Premises. Two diffusive ferromagnetic layers, of thicknesses d₁ ≥ d₂, lie between identical superconductors and are magnetised parallel (P) or antiparallel (AP). They share the exchange energy E and a spin-independent conductivity and diffusion constant D, with no spin-flip scattering. Interfaces are transparent, the electrodes are rigid (no inverse proximity effect), and T is so near Tc that the gap Δ ≪ kT. Currents are taken to order Δ².

Three variables suffice. Put ξ = √(ħD/E), yᵢ = dᵢ/ξ, s = y₁+y₂, δ = y₁−y₂ and τ = πkT/E. With lengths in units of ξ, the pair amplitude obeys the linearised Usadel equation f″ = κ²f. Here κ² = 2(ε ± i), the sign follows the magnetisation, and ε = (2n+1)τ, n ≥ 0, are the Matsubara energies divided by E. Thus κ = a ± ib, with a² = √(1+ε²) + ε and b = 1/a.

Start from f = 0, f′ = 1 at one electrode and keep f and f′ continuous. At the other, f equals

1/g = sinh(κ₁y₁)cosh(κ₂y₂)/κ₁ + cosh(κ₁y₁)sinh(κ₂y₂)/κ₂.

For AP this gives

g = (a²+b²)/[a sinh(as+ibδ) + b sin(bs−iaδ)], (1)

and P follows on replacing δ by s. Each electrode imposes an amplitude Δ/(εE), and the spin sum takes the real part, so the critical-current ratio is

R = |J(P)/J(AP)|, J = Σₙ Re g/(2n+1)². (2)

Gap, area and conductivity cancel, leaving y₁, y₂ and τ.

Thick layers. For ay₂ ≫ 1 keep the growing exponentials. With tan θ = b/a,

Re g(P) ≈ 2|κ|e^(−as) cos(bs−θ),
Re g(AP) ≈ 2|κ|e^(−as) cos(bδ)/cos θ. (3)

As τ → 0, a = b = 1 and θ = π/4, so R becomes

R₀ = |cos(s−π/4)|/(√2 |cos δ|). (4)

To first order in the e^(−2yᵢ), (1) replaces cos δ by

cos δ − e^(−2y₂) sin(2y₂−δ) − e^(−2y₁) sin(2y₁+δ).

The thinner layer therefore sets the crossover, y₂ ∼ 1.

Thin layers. For τ → 0 and s ≪ 1, expanding (1) with u = δ/s gives

s Re g ≈ 1 − s⁴[(1−10u²+5u⁴)/120 + u²(3−u²)²/36].

P has u = 1, so R ≈ 1 − (2/9)y₁²y₂²(5−2u²). The contrast 1 − R scales as E².

Strong exchange. For thick layers and ε ≪ 1, a ≈ 1 + ε/2 and b ≈ 1 − ε/2, so the factor e^(−as) in (3) damps successive terms of (2) by e^(−sτ). For sτ ≫ 1 the term n = 0 dominates. For sτ ≪ 1 the parts linear in ε bring Σ1/(2n+1), cut off at n ∼ 1/(sτ), or about ½ ln[1/(sτ)]. Since Σ1/(2n+1)² = π²/8, the leading correction at fixed s follows by evaluating (3) at

ε ≈ (4/π²)τ ln(1/τ).

Hence (4) needs sτ ln(1/τ) ≪ 1.

Weak exchange. At τ ∼ 1, b for n = 0 crosses over from 1 to 1/√(2τ). For τ ≫ 1 and 1/√τ ≪ yᵢ ≪ √τ this term dominates, and (3) gives R ≈ 1 − b²(s²−δ²)/2 = 1 − y₁y₂/τ.

The pole moves. R₀ diverges at δ = π/2. For τ → 0, (1) puts the AP zero at sinh s cos δ + sin s cosh δ = 0, a thickness shift of 2cosh(π/2)e^(−s) sin s at large s. Small τ moves it to bδ = π/2, a thermal shift of (τ/π)ln(1/τ). Equation (4) needs |δ−π/2| far above both. The envelope of the first equals the second at

s* = ln[2π cosh(π/2)/(τ ln(1/τ))].

Numbers. For a model of a CuNi bilayer, assume D = 5 cm²/s, E = 50 meV and T ≈ Tc = 8 K. Take d₁ = 11 nm and d₂ = 7 nm. Then ξ = 2.57 nm, τ = 0.0433 and s = 7.02, above s* = 4.75. The thermal shift, 0.043, exceeds the thickness shift, 0.0030. Solving J(AP) = 0 numerically at fixed s gives a total shift of 0.046, at d₁−d₂ = 4.15 nm. The chosen δ lies 0.012 below π/2, closer than the thermal shift: (4) gives 60, while the model's full sum (2) gives R = 12.

The full sum (2) and the limit (4) are compared in the figure as functions of δ, at fixed s = 7.02 and with τ = 0.0433 in the sum. The two peaks have nearly the same shape, but the pole moves from π/2 to δ = 1.62, almost entirely through the thermal shift. The chosen δ = 1.56 lies much closer to the pole of (4) than to the true one, which is why (4) overestimates R there.

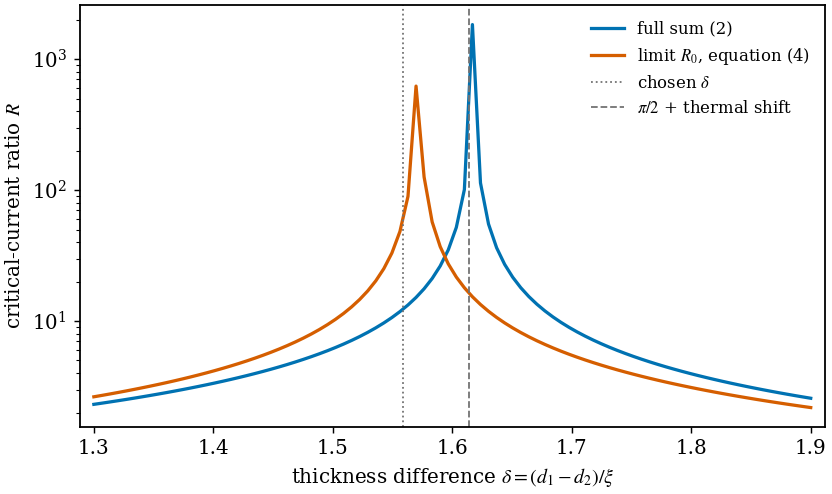

